# Read-disturb voltage of a six-transistor SRAM cell

## The cell and the question

A six-transistor static random-access memory (SRAM) cell consists of two cross-coupled inverters and two access transistors. Each inverter has an n-channel pull-down transistor to ground and a p-channel pull-up transistor to the supply $V_{DD}$. Its output is one storage node and its input is the other. An n-channel access transistor, gated by the word line, joins each storage node to its own bit line. Voltages are measured from ground. Let node $Q$ store the low level and node $\bar Q$ the high level.

During a read, current flows from the bit line through the access transistor into $Q$, and from there through the pull-down to ground. The pull-down needs a drain voltage to carry this current, so $Q$ rises. The steady voltage of $Q$ is the **read-disturb voltage** $V_R$, and the steady current is the read current $I_R$.

Both derivations use four premises.

1. The word line and both bit lines are held at $V_{DD}$.
2. The n-channel transistors share one threshold $V_T$, with $0<V_T<V_{DD}$. It does not depend on the source or channel potential: there is no body effect.
3. No current flows through gates, through junctions or through a channel below threshold. A pull-up is off at zero gate–source voltage.
4. Node $\bar Q$ stays at $V_{DD}$. The condition for this is derived after the two routes.

A transistor with a uniform channel of width $W$ and length $L$, electron mobility $\mu$ and gate capacitance per area $C_{ox}$ has the strength $k=\mu C_{ox}W/L$. With subscript $d$ for the pull-down and $a$ for the access transistor, define the cell ratio and the overdrive:

$$
b=\frac{k_d}{k_a},\qquad U=V_{DD}-V_T .
$$

> **Predict.** Three transistors have a channel ending on $Q$. Which of them conduct, and what are their gate voltages?

The pull-up of $Q$ has its source at $V_{DD}$ and its gate at $\bar Q$, also at $V_{DD}$, so it is off. The pull-down has its gate at $\bar Q$, and the access transistor has its gate on the word line. The problem is thus reduced to two n-channel transistors in series between $V_{DD}$ and ground, with both gates at $V_{DD}$.

> **Predict.** What should $V_R$ be for a very weak pull-down, and for a very strong one? Write down a guess for $b=1$ as well.

With no pull-down, the access transistor charges $Q$ until its gate–source voltage has fallen to $V_T$, which puts $Q$ at $U$. A pull-down of unlimited strength holds $Q$ at ground. The result should therefore run from $U$ at $b\to0$ to zero at $b\to\infty$. Keep your guess for $b=1$ until the end of the first route.

## Route 1: balance of terminal currents

This route treats each transistor as a circuit element. Its premise is the square law for the drain current, in terms of the gate–source voltage $V_{GS}$ and the drain–source voltage $V_{DS}\ge0$. The current is zero for $V_{GS}\le V_T$. Above threshold it is

$$
I=k\left[(V_{GS}-V_T)V_{DS}-\tfrac12V_{DS}^2\right]\quad\text{for }V_{DS}\le V_{GS}-V_T, \tag{1}
$$

in the triode region, and

$$
I=\tfrac12k\,(V_{GS}-V_T)^2\quad\text{for }V_{DS}\ge V_{GS}-V_T, \tag{2}
$$

in saturation. The source of an n-channel transistor is the channel terminal at the lower potential.

### Step 1: find the operating regions

Let $V$ be the voltage of $Q$, somewhere between ground and $V_{DD}$.

> **Predict.** Which terminal of the access transistor is its source? Which of equations (1) and (2) applies to each transistor?

The source of the access transistor is $Q$. Its gate and drain are both at $V_{DD}$, so $V_{GS}=V_{DS}=V_{DD}-V$. Since $V_T>0$, its drain–source voltage exceeds $V_{GS}-V_T=U-V$. It is saturated for $V<U$ and off for $V\ge U$.

The pull-down has $V_{GS}=V_{DD}$ and $V_{DS}=V$, and it conducts for any $V>0$. A steady state with $V\ge U$ is impossible, because current would leave $Q$ and none would enter. Hence $V<U$, which places the pull-down in the triode region. The two currents are

$$
I_a=\tfrac12k_a(U-V)^2,\qquad I_d=k_d\left(UV-\tfrac12V^2\right). \tag{3}
$$

### Step 2: apply Kirchhoff's current law

In the steady state the charge on $Q$ is constant, so $I_a=I_d$. Dividing by $k_a/2$ gives

$$
(U-V)^2=b\,(2UV-V^2). \tag{4}
$$

> **Predict.** Can $V_R$ depend on $k_a$ and $k_d$ separately? What happens to it if $U$ is doubled?

The strengths enter equation (4) through their ratio, so multiplying both by one factor leaves $V_R$ unchanged. Every term is of second degree in $U$ and $V$ together, so doubling $U$ doubles the solution. The result must be $U$ times a function of $b$.

Expanding the square and collecting powers of $V$ gives

$$
(1+b)V^2-2(1+b)UV+U^2=0 .
$$

Divide by $1+b$ and complete the square:

$$
(V-U)^2=U^2-\frac{U^2}{1+b}=\frac{b}{1+b}\,U^2 .
$$

The two roots are

$$
V_\pm=U\left[1\pm\sqrt{\frac{b}{1+b}}\,\right].
$$

### Step 3: choose the root

> **Predict.** Both roots are positive. Which one describes the cell, and what is wrong with the other?

The root $V_+$ exceeds $U$. There the access transistor is off, and the expression for $I_a$ in equation (3) does not apply. The root $V_-$ lies between zero and $U$, where both expressions hold. Therefore

$$
\boxed{V_R=(V_{DD}-V_T)\left[1-\sqrt{\frac{b}{1+b}}\,\right]} \tag{5}
$$

Inserting this in $I_a$ gives the read current:

$$
I_R=\tfrac12k_aU^2\,\frac{b}{1+b}. \tag{6}
$$

Equation (5) tends to $U$ as $b\to0$. For large $b$, expanding the square root gives $V_R\simeq U/(2b)$, which tends to zero. Both predicted limits are met. At $b=1$ it gives $V_R/U=1-1/\sqrt2$, or 0.293, so two equal transistors leave the node below half of the overdrive.

### Step 4: show that the node rises to this value

Give $Q$ a constant capacitance $C$ to ground and no capacitive coupling to other nodes. Let the word line step to $V_{DD}$ at time zero, when $V=0$, and let equation (3) hold at each instant.

> **Predict.** Can $V$ overshoot $V_R$ before it settles?

The net current into the node is a quadratic in $V$ with the roots just found, so

$$
C\frac{dV}{dt}=I_a-I_d=\tfrac12k_a(1+b)(V_--V)(V_+-V).
$$

For $0\le V<V_-$ both brackets are positive and $V$ rises. The constant $V=V_-$ is itself a solution. By the uniqueness theorem for a first-order equation with a smooth right-hand side, the rising solution cannot cross it. The node therefore approaches $V_R$ from below, and $V_R$ bounds its voltage throughout the read.

## Route 2: the potential along one continuous channel

This route uses neither equation (1) nor equation (2). It finds the potential at every point between ground and the bit line, and then evaluates it at the position of the storage node.

### Step 1: join the two channels

Let $x$ run from the grounded end of the pull-down, at $x=0$, to the storage node at $x=L_d$, and on through the access channel to the bit line at $x=L_d+L_a$. The storage node is taken as an equipotential connection without resistance, so it adds no length. Write $\phi(x)$ for the channel potential. It is continuous at the node, and $\phi(L_d)=V_R$.

The premise for the charge is the gradual-channel law: each point of the channel acts as a parallel-plate capacitor, with the potential uniform across the width. The magnitude of the mobile electron charge per area is then

$$
\sigma(x)=C_{ox}\left[V_{DD}-V_T-\phi(x)\right]=C_{ox}\left[U-\phi(x)\right],
$$

for $\phi\le U$.

> **Predict.** Does the factor $U-\phi$ jump as $x$ passes from one transistor into the other?

It does not. The two gates are at the same voltage, the two thresholds are equal and $\phi$ is continuous. The pair can be treated as a single channel under a single gate, with a width that may change along the way.

The premise for transport is drift with a mobility independent of the field. Count the current $I$ as positive from the bit line toward ground, and write $g(x)=\mu C_{ox}W(x)$. Then

$$
I=\mu W\sigma\,\frac{d\phi}{dx}=g(x)\,(U-\phi)\,\frac{d\phi}{dx}. \tag{7}
$$

In the steady state charge accumulates nowhere, so $I$ has the same value at every $x$.

### Step 2: make the equation linear

> **Predict.** Equation (7) has a coefficient that varies with position, and it is nonlinear in $\phi$. Which new coordinate removes the first difficulty? Which new unknown removes the second?

Measure position by the electrical length

$$
\xi(x)=\int_0^x\frac{dx'}{g(x')},
$$

so that $g\,d/dx=d/d\xi$. A narrow stretch of channel counts for more electrical length than a wide stretch of the same physical length. As the unknown, take

$$
\psi=\tfrac12(U-\phi)^2 .
$$

The chain rule gives $d\psi/d\xi=-(U-\phi)\,d\phi/d\xi$, and equation (7) becomes

$$
\frac{d\psi}{d\xi}=-I. \tag{8}
$$

Since $I$ is constant, $\psi$ falls along a straight line in $\xi$. Its values at the two ends fix it everywhere.

### Step 3: fix the two ends

Let $\xi_d$ and $\xi_a$ be the electrical lengths of the two channels, and let $\Xi=\xi_d+\xi_a$. At the grounded end $\phi=0$, so $\psi=U^2/2$.

> **Predict.** Is it correct to set $\phi=V_{DD}$ at the other end?

No. The mobile charge vanishes at $\phi=U$, which is lower than the bit-line voltage by $V_T$, so the charge law cannot be carried up to $V_{DD}$. The premise that closes the problem is pinch-off at the bit-line end: the charge falls to zero there, and the remaining voltage $V_T$ drops across a region whose length is taken as zero. Thus $\psi=0$ at $\xi=\Xi$, and

$$
\psi(\xi)=\tfrac12U^2\left(1-\frac{\xi}{\Xi}\right),\qquad I_R=\frac{U^2}{2\Xi}. \tag{9}
$$

The charge magnitude $\sigma$ cannot be negative, so $U-\phi$ is the non-negative square root of $2\psi$. The potential along the whole path is

$$
\phi(\xi)=U\left[1-\sqrt{1-\frac{\xi}{\Xi}}\,\right]. \tag{10}
$$

### Step 4: locate the storage node

> **Predict.** At what fraction of the total electrical length does the node sit: $b/(1+b)$ or $1/(1+b)$?

For uniform channels, $\xi_d=L_d/g_d=1/k_d$ and $\xi_a=L_a/g_a=1/k_a$, so $b=\xi_a/\xi_d$. A stronger pull-down is electrically shorter and brings the node closer to ground. The node sits at

$$
\frac{\xi_d}{\Xi}=\frac{\xi_d}{\xi_d+\xi_a}=\frac{1}{1+b}.
$$

Evaluating equation (10) there gives

$$
\boxed{V_R=U\left[1-\sqrt{1-\frac1{1+b}}\,\right]=(V_{DD}-V_T)\left[1-\sqrt{\frac{b}{1+b}}\,\right]}
$$

which is equation (5). The current agrees too: with $\Xi=(1+b)/(bk_a)$, equation (9) reproduces equation (6).

The profile explains the value at $b=1$. The node is then halfway along the electrical length, so $\psi$ has fallen to half of its starting value and $U-\phi$ has fallen by the factor $1/\sqrt2$. In the half nearer ground $U-\phi$ is larger, so the same current $I=(U-\phi)\,d\phi/d\xi$ flows with a smaller slope $d\phi/d\xi$. That half therefore takes less than half of the drop $U$.

## When the high node stays high

Premise 4 remains to be checked.

> **Predict.** Which transistor is the first to pull $\bar Q$ down as $Q$ rises, and at what voltage does it start?

It is the pull-down of $\bar Q$, whose gate is $Q$. With $\bar Q$ at $V_{DD}$, the pull-up and the access transistor on that side have no voltage across their channels and carry no current. If $V_R\le V_T$, the pull-down is off too, and $\bar Q$ stays at $V_{DD}$. If $V_R>V_T$, it draws a current that nothing supplies until $\bar Q$ falls. Premise 4 thus holds in the steady state if and only if

$$
V_R\le V_T. \tag{11}
$$

By equation (5), this is equivalent to

$$
\sqrt{\frac{b}{1+b}}\ge\frac{V_{DD}-2V_T}{V_{DD}-V_T}.
$$

For $V_{DD}\le2V_T$ the right-hand side is not positive, and every $b$ satisfies the condition. For $V_{DD}>2V_T$, squaring and solving for $b$ gives

$$
b\ge b_{\min}=\frac{(V_{DD}-2V_T)^2}{V_T\,(2V_{DD}-3V_T)}. \tag{12}
$$

At $b=1$, condition (11) can instead be solved for the supply. Since $1/(1-1/\sqrt2)=2+\sqrt2$, it reads $V_{DD}\le(3+\sqrt2)V_T$. These inequalities mark where the opposite pull-down starts to conduct, and so give the range of equation (5).

## A model high-density cell

Define the high-density cell as one whose pull-down and access transistors have the same or nearly the same size, so that $b$ is near 1. Take a supply of 1.0 V, an assumed threshold of 0.3 V and an assumed access strength of 0.2 mA/V². The numbers that follow belong to this model.

The overdrive is 0.700 V. At $b=1$ the low node rises to 205 mV, which is 95.0 mV below the threshold. Equation (12) gives $b_{\min}=$ 0.485. With $b=1$, condition (11) holds up to a supply of 1.32 V.

> **Predict.** Widen the pull-down and leave the access transistor unchanged. Does the read current rise or fall as $V_R$ falls? Does doubling $b$ from 1 to 2 halve $V_R$?

| $b$ | $V_R/U$ | $V_R$ (mV) | $V_T-V_R$ (mV) | $I_R$ (mA) |
|---|---|---|---|---|
| 0.8 | 0.333 | 233 | 66.7 | 0.0218 |
| 1 | 0.293 | 205 | 95.0 | 0.0245 |
| 1.25 | 0.255 | 178 | 122 | 0.0272 |
| 1.5 | 0.225 | 158 | 142 | 0.0294 |
| 2 | 0.184 | 128 | 172 | 0.0327 |

Every row satisfies condition (11). The read current rises with $b$, because a lower node voltage leaves the access transistor a larger gate–source voltage. Doubling $b$ from 1 to 2 multiplies $V_R$ by 0.627, so it does not halve it.

For small changes of the ratio, differentiate equation (5):

$$
\frac{dV_R}{db}=-\frac{U}{2\sqrt b\,(1+b)^{3/2}},\qquad
\left.\frac{d\ln V_R}{d\ln b}\right|_{b=1}=-\frac{1+\sqrt2}{4}.
$$

To first order, each per cent by which $b$ falls below 1 raises $V_R$ by 0.604 per cent.

## What each route assumes

Both routes rest on premises 1 to 4, and hence on condition (11). They differ in what they add.

| | Route 1 | Route 2 |
|---|---|---|
| Device premise | Terminal equations (1) and (2) | Local charge law and drift, equation (7) |
| Meaning of $b$ | Ratio of strengths, $k_d/k_a$ | Ratio of electrical lengths, $\xi_a/\xi_d$ |
| Bit-line end | Saturation current independent of $V_{DS}$ | Pinch-off region of zero length |
| Use of equal gate voltages and thresholds | One $U$ appears in both currents | The two channels become one |
| Sign of the square root | Access transistor must be on | Charge magnitude cannot be negative |

### Route 1 assumes a terminal law

Route 1 makes no statement about the interior of a channel. It applies to any two elements that obey equations (1) and (2), and it can be carried through when their overdrives differ.

> **Predict.** Lower the word line by $\Delta$, with $0<\Delta<U$. Which route needs a new matching condition, and which needs a changed coefficient?

In Route 2 the factor that sets the charge now jumps at the node, so the single straight line of equation (9) must be replaced by two matched pieces. In Route 1 the access overdrive becomes $U-\Delta$, and equation (4) becomes $(U-\Delta-V)^2=b(2UV-V^2)$, or

$$
(1+b)V^2-2\left[(1+b)U-\Delta\right]V+(U-\Delta)^2=0 .
$$

The left-hand side is positive at $V=0$ and negative at $V=U-\Delta$, so the smaller root is the one with the access transistor on:

$$
V_R(\Delta)=U-\frac{\Delta+\sqrt{b\left[(1+b)U^2-\Delta^2\right]}}{1+b}.
$$

This returns to equation (5) at $\Delta=0$, with slope $-1/(1+b)$. In the model cell with $b=1$, lowering the word line by 0.1 V reduces the disturb from 205 mV to 158 mV. It also reduces the read current from 0.0245 mA to 0.0196 mA.

The gap between the curves of $V_R$ against $b$ for $\Delta=0$ and $\Delta=$ 0.1 V narrows as $b$ grows, so lowering the word line removes the most voltage where the pull-down is weak. With $V_{DD}=$ 1.0 V and $V_T=$ 0.3 V held fixed, equation (5) crosses the threshold at $b_{\min}=$ 0.485, and the lowered word line moves the crossing to a smaller ratio. Above the threshold line premise 4 fails, and the curves there only continue the formulas beyond their range.

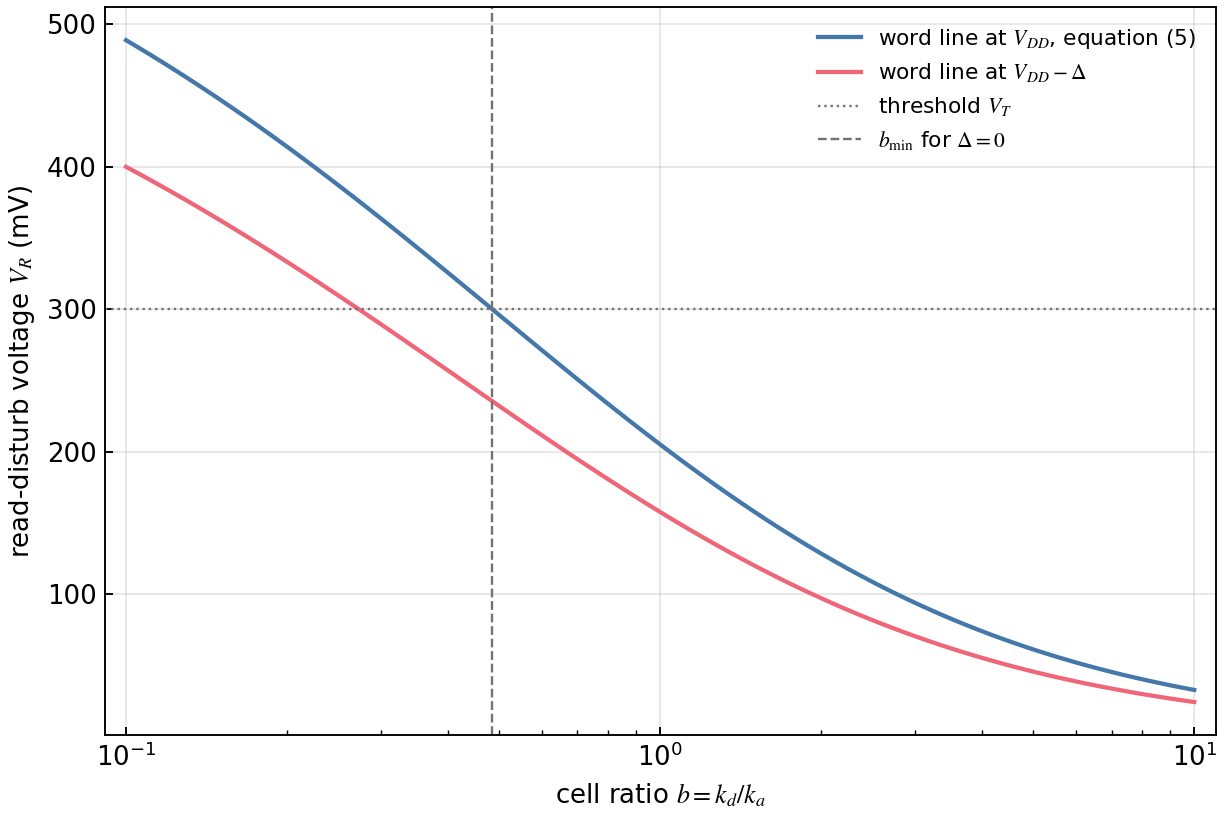

### Route 2 assumes a shared local law

Route 2 requires the conductance to depend on $\phi$ in the same way in both channels. It does not require uniform widths, since the geometry enters through the integral that defines $\xi$.

> **Predict.** Give both channels the same $L$, $\mu$ and $C_{ox}$. Let the access width be $W$, and let the pull-down width grow linearly from $W$ to $2W$. Is $b$ equal to the ratio of mean widths, $3/2$?

The electrical length of the pull-down is

$$
\xi_d=\int_0^L\frac{dx}{\mu C_{ox}W(1+x/L)}=\xi_a\ln2 .
$$

Hence $b=1/\ln2$, or 1.44, which is smaller than $3/2$. With the model's supply and threshold, $V_R$ is 162 mV.

Route 2 also shows where the square root comes from. Replace $U-\phi$ in equation (7) by $(U-\phi)^m$, with the same $m>0$ in both channels. The quantity that falls linearly in $\xi$ is then $(U-\phi)^{m+1}/(m+1)$, and the same end conditions give

$$
V_R=U\left[1-\left(\frac{b}{1+b}\right)^{1/(m+1)}\right],\qquad b=\frac{\xi_a}{\xi_d}.
$$

The fraction $b/(1+b)$ comes from the position of the node. The square root comes from $m=1$, that is, from a charge linear in the potential together with a constant mobility.

### How the two sets of premises are related

> **Predict.** Integrate equation (7) over one uniform transistor, with its gate at $V_{DD}$, from the source potential $V_S$ to a drain potential $V_D\le U$. What do you obtain?

The integral is

$$
\frac{I}{k}=\int_{V_S}^{V_D}(U-\phi)\,d\phi=(U-V_S)(V_D-V_S)-\tfrac12(V_D-V_S)^2 .
$$

Since $U-V_S=V_{GS}-V_T$ and $V_D-V_S=V_{DS}$, this is equation (1). Ending the integral at pinch-off, $\phi=U$, gives equation (2). The local premises of Route 2 therefore imply the terminal premises of Route 1. Neither derivation uses a step of the other, and their agreement is a check of two calculations on one device model.